# Spectral phase control of two-photon biexciton excitation

## Model, conventions and result

I model an InGaAs dot as a closed ladder of three levels: the empty dot $|0\rangle$, one exciton $|1\rangle$ and the biexciton $|2\rangle$, with energies $0$, $\hbar\omega_x$ and $\hbar\omega_0=2\hbar\omega_x-E_B$. I take the binding energy $E_B$ to be positive and leave out relaxation and dephasing. A linearly polarised field couples the two steps of the ladder through $-\hat dE(t)$, with real, positive dipole elements $d_1$ and $d_2$.

I write the field about half the biexciton frequency,

$$E(t)=\tfrac12E_0\left[f(t)\,e^{-i\omega_0t/2}+\text{c.c.}\right],$$

where the dimensionless envelope $f$ is smooth and, like its derivatives, absolutely integrable. The exciton lies above the carrier by $\Delta=\omega_x-\omega_0/2=E_B/2\hbar$. With $\Omega_j=d_jE_0/\hbar$ and the state written as $\sum_jc_je^{-ij\omega_0t/2}|j\rangle$, the Schrödinger equation in the rotating-wave approximation is

$$\begin{aligned}i\dot c_0&=-\tfrac12\Omega_1f^*c_1,\\ i\dot c_1&=\Delta c_1-\tfrac12\Omega_1fc_0-\tfrac12\Omega_2f^*c_2,\\ i\dot c_2&=-\tfrac12\Omega_2fc_1.\end{aligned}\tag{1}$$

The dot starts empty, so $c_0(-\infty)=1$. Integrals without limits run over the whole real line, and my Fourier convention is

$$F(W)=\int f(t)\,e^{iWt}\,dt=A(W)\,e^{i\phi(W)},\qquad A\ge0.$$

Thus $E_0F(W)/2$ is the positive-frequency spectrum of the field at $\omega_0/2+W$, and a factor $e^{iWs}$ delays the envelope by $s$. A pulse shaper sets $\phi$ and leaves $A$ fixed. I call the envelope with flat phase, $\phi=0$, $f_0$.

The result I derive twice is that, for a weak field and a nonresonant exciton,

$$c_2(\infty)=\frac{i\Omega_1\Omega_2}{4\Delta}\,S,\qquad S=\frac1{2\pi}\int F(W)F(-W)\,dW=\int f(t)^2\,dt.\tag{2}$$

The two forms of $S$ are equal by Parseval's theorem. I denote the flat-phase value by $S_0$, assume it is nonzero, and define $R=S/S_0$ and $\theta_0=\Omega_1\Omega_2S_0/4\Delta$. The biexciton population is then $\theta_0^2|R|^2$, and three statements follow.

1. A flat phase is optimal: $|R|\le1$.
2. Adding a phase that is odd in $W$, that is, antisymmetric about $\omega_0/2$, leaves $S$ unchanged.
3. For $\phi=a\cos bW$, $R$ tends to the Bessel function $J_0(2a)$ as $b$ becomes long against the pulse.

I call a pulse dark when its $S$ vanishes although $S_0$ does not. The first zero of $J_0(2a)$ gives such a pulse in the limit of long $b$, at a modulation depth $a_*$ = 1.202 rad.

## Route 1: perturbation theory in the frequency domain

### The second-order amplitude

I expand (1) in powers of $E_0$. At first order I put $c_0=1$ and $c_2=0$ in the middle equation, whose causal solution is

$$c_1(t)=\frac{i\Omega_1}{2}\int_0^\infty e^{-i\Delta s}f(t-s)\,ds=\frac{\Omega_1}{2}\int\frac{dW}{2\pi}\,\frac{F(W)\,e^{-iWt}}{\Delta-W-i0}.\tag{3}$$

For the second form I inserted the Fourier representation of $f$ and used $\int_0^\infty e^{-i(\Delta-W)s-\eta s}ds=-i/(\Delta-W-i\eta)$ with $\eta\to0^+$.

The last equation of (1) gives $c_2(\infty)=\tfrac i2\Omega_2\int fc_1\,dt$. When I insert (3), the time integral is $\int f(t)e^{-iWt}dt=F(-W)$, so

$$c_2(\infty)=\frac{i\Omega_1\Omega_2}{8\pi}\int\frac{F(W)F(-W)}{\Delta-W-i0}\,dW.\tag{4}$$

Each value of $W$ is a path in which the dot absorbs first at $\omega_0/2+W$ and then at $\omega_0/2-W$. All these paths end in the same state, and their amplitudes add.

By the Sokhotski–Plemelj formula, $1/(\Delta-W-i0)$ is the principal value of $1/(\Delta-W)$ plus $i\pi\delta(W-\Delta)$. The product $F(W)F(-W)$ is even, so I can replace $1/(\Delta-W)$ by its even part:

$$c_2(\infty)=\frac{i\Omega_1\Omega_2}{8\pi}\left[\mathrm P\!\int\frac{\Delta\,F(W)F(-W)}{\Delta^2-W^2}\,dW+i\pi F(\Delta)F(-\Delta)\right].\tag{5}$$

### The nonresonant limit

My nonresonance premise on this route is that $A(W)$ vanishes for $|W|>W_m$, with $W_m<\Delta$. The pole term in (5) is then zero. So is the first-order exciton amplitude after the pulse, because (3) tends to $\tfrac i2\Omega_1F(\Delta)e^{-i\Delta t}$ at late times. The remaining kernel is

$$\frac{\Delta}{\Delta^2-W^2}=\frac1\Delta\left(1+\frac{W^2}{\Delta^2-W^2}\right).$$

Keeping the first term gives (2) with $S$ in its spectral form. Since $|F(W)F(-W)|=A(W)A(-W)$, the second term changes $c_2(\infty)$ by at most $\theta_0W_m^2/(\Delta^2-W_m^2)$ in modulus, whatever the phase. Equation (2) is therefore the limit $W_m/\Delta\to0$ of the second-order amplitude.

### Flat and odd phases

Separating modulus and phase, I have

$$S=\frac1{2\pi}\int A(W)A(-W)\,e^{i[\phi(W)+\phi(-W)]}\,dW.\tag{6}$$

The weight $A(W)A(-W)$ is nonnegative, so the triangle inequality gives $|S|\le S_0$. This is statement 1. Equality holds when $\phi(W)+\phi(-W)$ is constant, modulo $2\pi$, wherever the weight is nonzero.

An odd addition to $\phi$ cancels in $\phi(W)+\phi(-W)$, which is statement 2. A cubic phase of any strength, for example, reaches the same maximum as the flat phase.

### The cosine phase

For $\phi=a\cos bW$ the two members of a pair carry equal phases, and the exponent in (6) is $2ia\cos bW$. I use the Jacobi–Anger expansion

$$e^{iz\cos\chi}=J_0(z)+2\sum_{n=1}^\infty i^nJ_n(z)\cos n\chi$$

with $z=2a$ and $\chi=bW$. It converges uniformly in $\chi$, so I integrate term by term:

$$R=J_0(2a)+2\sum_{n=1}^\infty i^nJ_n(2a)\,g(nb),\qquad g(s)=\frac{\int A(W)A(-W)\cos Ws\,dW}{\int A(W)A(-W)\,dW}.\tag{7}$$

By the Riemann–Lebesgue lemma, $g(s)\to0$ as $s\to\infty$. Because $|g|\le1$ and $\sum_n|J_n(2a)|$ converges, I may take this limit inside the sum. The result is $R\to J_0(2a)$, statement 3. On this route the factor $J_0(2a)$ is the average of the pair phase factor over one period of the modulation.

## Route 2: adiabatic elimination and delay operators

### An effective two-level system

I start again from (1) and stay in the time domain, without yet expanding in the field. With $u=\tfrac12(\Omega_1fc_0+\Omega_2f^*c_2)$, the middle equation reads

$$c_1=\frac u\Delta+\frac{i\dot c_1}{\Delta}.\tag{8}$$

My premise here is adiabatic following: the envelope changes slowly on the time scale $1/\Delta$, and $\Omega_j|f|\ll\Delta$. To leading order I drop $\dot c_1$ and put $c_1=u/\Delta$ into the other two equations:

$$i\frac{d}{dt}\begin{pmatrix}c_0\\c_2\end{pmatrix}=-\frac1{4\Delta}\begin{pmatrix}\Omega_1^2|f|^2&\Omega_1\Omega_2f^{*2}\\ \Omega_1\Omega_2f^2&\Omega_2^2|f|^2\end{pmatrix}\begin{pmatrix}c_0\\c_2\end{pmatrix}.\tag{9}$$

The diagonal entries are Stark shifts and follow the intensity $|f|^2$. The coupling follows $f^2$ and so carries twice the temporal phase of the envelope.

The Hermitian matrix in (9) has zero determinant, so its norm equals its trace, $(\Omega_1^2+\Omega_2^2)|f|^2$. I define

$$\Lambda=\frac{\Omega_1^2+\Omega_2^2}{4\Delta}\int|f|^2\,dt.$$

The $k$th term of the time-ordered series for (9) is then bounded by $\Lambda^k/k!$. The term $k=1$ gives

$$c_2(\infty)=\frac{i\Omega_1\Omega_2}{4\Delta}\int f^2\,dt,$$

which is (2) with $S$ in its temporal form. All higher terms together are bounded by $e^\Lambda-1-\Lambda$.

To find the first correction to adiabatic following, I iterate (8) in the weak field, where $u=\Omega_1f/2$:

$$c_1=\frac{\Omega_1}{2\Delta}\left(f+\frac{i\dot f}{\Delta}-\frac{\ddot f}{\Delta^2}+\dots\right).$$

In $\int fc_1\,dt$ the second term is a total derivative and contributes nothing. An integration by parts turns the third into the replacement

$$S\to S+\frac1{\Delta^2}\int\dot f^{\,2}\,dt.\tag{10}$$

### The shaper as an operator

On functions of time the frequency offset is the Hermitian operator $\hat W=i\,d/dt$. The shaper is the unitary operator $U=e^{i\phi(\hat W)}$, with $f=Uf_0$. A delay is $T_s=e^{is\hat W}$, which acts as $(T_sf)(t)=f(t-s)$. I admit phases that are finite real sums of powers, sines and cosines of $W$.

Suppose that $A$ is even, so that $f_0$ is real. Unitarity then gives

$$|S|=\left|\int f^2dt\right|\le\int|f|^2dt=\int f_0^2\,dt=S_0.$$

This is statement 1. The bound is reached when $f$ is real apart from a constant phase factor.

For statement 2 I introduce the symmetric bilinear form $(f,h)=\int fh\,dt$, without complex conjugation, so that $S=(f,f)$. Transposes refer to this form. Integration by parts gives $\hat W^{\mathsf T}=-\hat W$, and a shift of the integration variable gives $T_s^{\mathsf T}=T_{-s}$. Hence $U^{\mathsf T}=e^{i\phi(-\hat W)}$, and

$$S=(Uf_0,Uf_0)=(f_0,U^{\mathsf T}Uf_0).\tag{11}$$

For an odd phase $U^{\mathsf T}=U^{-1}$. Such a shaper is an orthogonal transformation and preserves $(f,f)$ for any input envelope, shaped or not. This is statement 2.

### Counting delays

Since $2\cos b\hat W=T_b+T_{-b}$, the cosine shaper is $U=\exp[\tfrac{ia}2(T_b+T_{-b})]$, which equals its own transpose. Delays commute, so

$$U^{\mathsf T}U=U^2=e^{iaT_b}\,e^{iaT_{-b}}=\sum_{j,k=0}^\infty\frac{(ia)^{j+k}}{j!\,k!}\,T_{(j-k)b}.$$

A net delay $nb$ with $n\ge0$ requires $j=k+n$, and its coefficient is

$$i^n\sum_{k=0}^\infty\frac{(-1)^ka^{2k+n}}{k!\,(k+n)!}=i^nJ_n(2a),\tag{12}$$

where I have recognised the power series that defines $J_n$. The delay $-nb$ has the same coefficient, by symmetry between $j$ and $k$. Substitution in (11) gives

$$R=J_0(2a)+2\sum_{n=1}^\infty i^nJ_n(2a)\,\frac{(f_0,T_{nb}f_0)}{(f_0,f_0)}.\tag{13}$$

The overlap of a square-integrable pulse with its delayed copy tends to zero as the delay grows, and the moduli of the coefficients sum to at most $e^{2|a|}$. For long $b$ the terms with zero net delay therefore survive, and $R\to J_0(2a)$. This is statement 3. By Parseval's theorem the overlap ratio in (13) equals $g(nb)$, so the two routes also agree term by term at finite $b$.

### What the dark pulse looks like

Replacing $a$ by $a/2$ in (12) gives the coefficients of $U$ itself. With $J_{-n}=(-1)^nJ_n$, the shaped envelope is the train

$$f(t)=\sum_{n=-\infty}^\infty i^nJ_n(a)\,f_0(t-nb).$$

When the replicas do not overlap,

$$f^2=\sum_n(-1)^nJ_n(a)^2f_0(t-nb)^2.\tag{14}$$

The odd replicas are in quadrature with the even ones and drive the two-photon transition with the opposite sign. The coefficients of zero delay in $U^\dagger U=1$ and in $U^2$ give the sum rules

$$\sum_nJ_n(a)^2=1,\qquad\sum_n(-1)^nJ_n(a)^2=J_0(2a).$$

The even replicas thus carry a fraction $[1+J_0(2a)]/2$ of the energy, and the pulse is dark when even and odd replicas carry half each. At $a_*$ the central replica holds 44.9 %, the pair $n=\pm1$ holds 49.8 % and the pair $n=\pm2$ holds 5.1 %.

The phase $a\sin bW$ gives $U=\exp[\tfrac a2(T_b-T_{-b})]$, and the same counting gives real coefficients $J_n(a)$. For separated replicas the sine and cosine trains have the same power spectrum and the same intensity $|f(t)|^2$. Yet at $a_*$ the sine train has $R=1$ and the cosine train has $R=0$.

For equal dipoles I can also solve (9) without assuming small $\Lambda$. The Stark shifts are then equal and contribute a common phase. If $f^2$ is real, the remaining matrix is proportional to the Pauli matrix $\sigma_x$ at all times, and the propagator is $\exp(i\theta_0R\,\sigma_x)$. Equation (14) is real for real $f_0$, so the separated cosine train gives

$$|c_2(\infty)|^2=\sin^2\!\left[\theta_0J_0(2a)\right].\tag{15}$$

Within (9), this train is dark at $a_*$ for any $\theta_0$.

## A Gaussian pulse on a model dot

For $f_0=e^{-t^2/2\tau^2}$ I find $A=\sqrt{2\pi}\,\tau\,e^{-W^2\tau^2/2}$, $S_0=\sqrt\pi\,\tau$ and $g(s)=e^{-s^2/4\tau^2}$. With $q=e^{-b^2/4\tau^2}$ and $|J_n|\le1$, equation (7) gives

$$|R-J_0(2a)|\le2\sum_{n=1}^\infty q^{n^2}\le\frac{2q}{1-q}.$$

"Long against the pulse" therefore means $q\ll1$. At $a_*$ the leading residue is $2iJ_1(2a_*)\,q$, with $2J_1(2a_*)$ = 1.04. This residue is imaginary while $J_0(2a)$ is real, so a small change of $a$ does not cancel it.

The plot below shows the relative biexciton population $|R|^2$ from the series (7) against the modulation depth $a$, for the Gaussian pulse with $b=\tau$, $2\tau$ and $3\tau$, together with the long-$b$ limit $J_0(2a)^2$. All curves start at the flat-phase value 1 and never exceed it. The limit vanishes at $a_*$ = 1.202 rad, where a finite $b$ leaves a residual population that falls rapidly as $b/\tau$ grows.

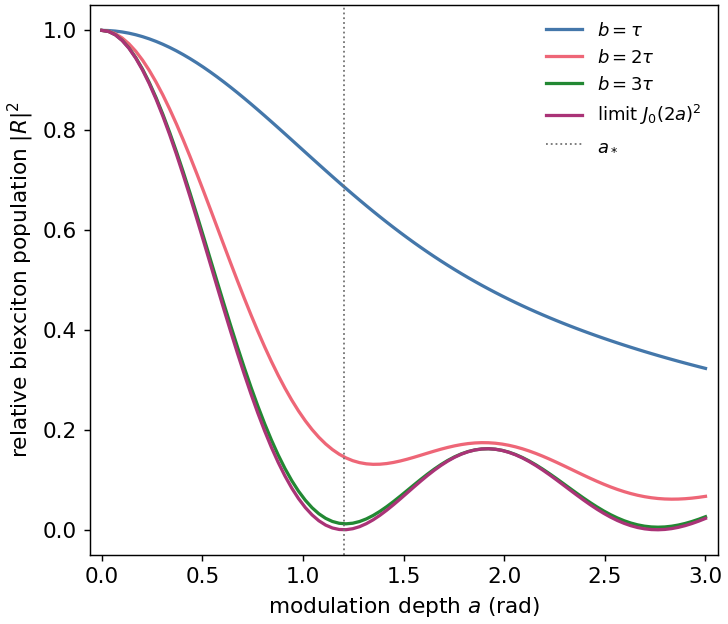

I assume a binding energy of 3 meV and equal dipoles $d_1=d_2=er$, where $e$ is the elementary charge and $r$ is an assumed length of 0.6 nm. The numbers below belong to this model. For $\tau$ = 2 ps and $E_0$ = 1000 V/cm, I obtain $\Delta\tau$ = 4.56 and $\Omega_j/\Delta$ = 0.0400. The flat-phase population from (2) is $\theta_0^2$ = 1.04 × 10⁻⁵. The bound $e^\Lambda-1-\Lambda$ on the higher terms of (9) is 0.65 % of $\theta_0$.

A Gaussian spectrum has no cut-off $W_m$, so I compare (2) directly with (5). The pole term has modulus $\sqrt\pi\,\Delta\tau\,e^{-\Delta^2\tau^2}$ relative to $\theta_0$, which is 7.7 × 10⁻⁹ for any phase. For the flat phase the principal value exceeds (2) by 2.61 %. The leading correction (10) accounts for $1/(2\Delta^2\tau^2)$, or 2.41 %.

The table gives the biexciton population at $a=a_*$ in the limit $E_0\to0$. Each column is divided by its own flat-phase value.

| $b/\tau$ | From the series (7) | From (5), with the full kernel |
|---|---|---|
| 2 | 0.146 | 0.131 |
| 4 | 3.62 × 10⁻⁴ | 2.45 × 10⁻⁴ |
| 6 | 1.64 × 10⁻⁸ | 7.52 × 10⁻⁹ |

## What each route assumes

**Both routes** use (1): three levels, a classical field, dipole coupling, the rotating-wave approximation and an initially empty dot. The absence of dephasing is a premise for the whole train, since the cancellation in (14) is between replicas that arrive at different times. Both compare pulses at fixed $A(W)$, and both define even and odd about $\omega_0/2$. For statement 3, both take the limit in which $g(nb)$ vanishes for every $n\ge1$.

**Route 1** expands in the field first and keeps the second order. Equation (4) needs no slow envelope. It contains the spectrum through $F(W)F(-W)$, so statement 2 holds at this order even when the spectrum covers the exciton resonance.

Statements 1 and 3 use the further premise $W_m<\Delta$, and they need no symmetry of $A$. Under that premise the weight $A(W)A(-W)\Delta/(\Delta^2-W^2)$ is nonnegative and integrable. The triangle inequality and the Riemann–Lebesgue lemma then apply to (5) as they did to (6), so the limiting ratio $J_0(2a)$ and the dark value $a_*$ are independent of $\Delta$. The stronger premise $W_m\ll\Delta$ is what reduces the kernel to the constant in (2).

The nonresonance premise cannot simply be dropped from statement 1. Consider a spectrum with pair weight on both sides of $|W|=\Delta$ and a gap around that value. The kernel changes sign across the gap, so with a flat phase the inner and outer pairs subtract. A phase of $\pi/2$ on $|W|>\Delta$ reverses the sign of the outer pairs and gives a larger amplitude.

**Route 2** expands in $1/\Delta$ first. It assumes a slow envelope and $\Omega_j|f|\ll\Delta$, so that the exciton amplitude follows the field and returns to zero afterwards. Equation (9) consequently has no counterpart of the pole term in (5). The weak field enters as the separate premise $\Lambda\ll1$, and $\Lambda$ is the same for all phases because the shaper is unitary.

The proof of statement 1 on this route assumes an even $A$, while statements 2 and 3 follow from the algebra of transposes and delays without that symmetry. Equation (15) replaces the premise $\Lambda\ll1$ by three others: equal dipoles, a real $f_0$ and replicas that do not overlap.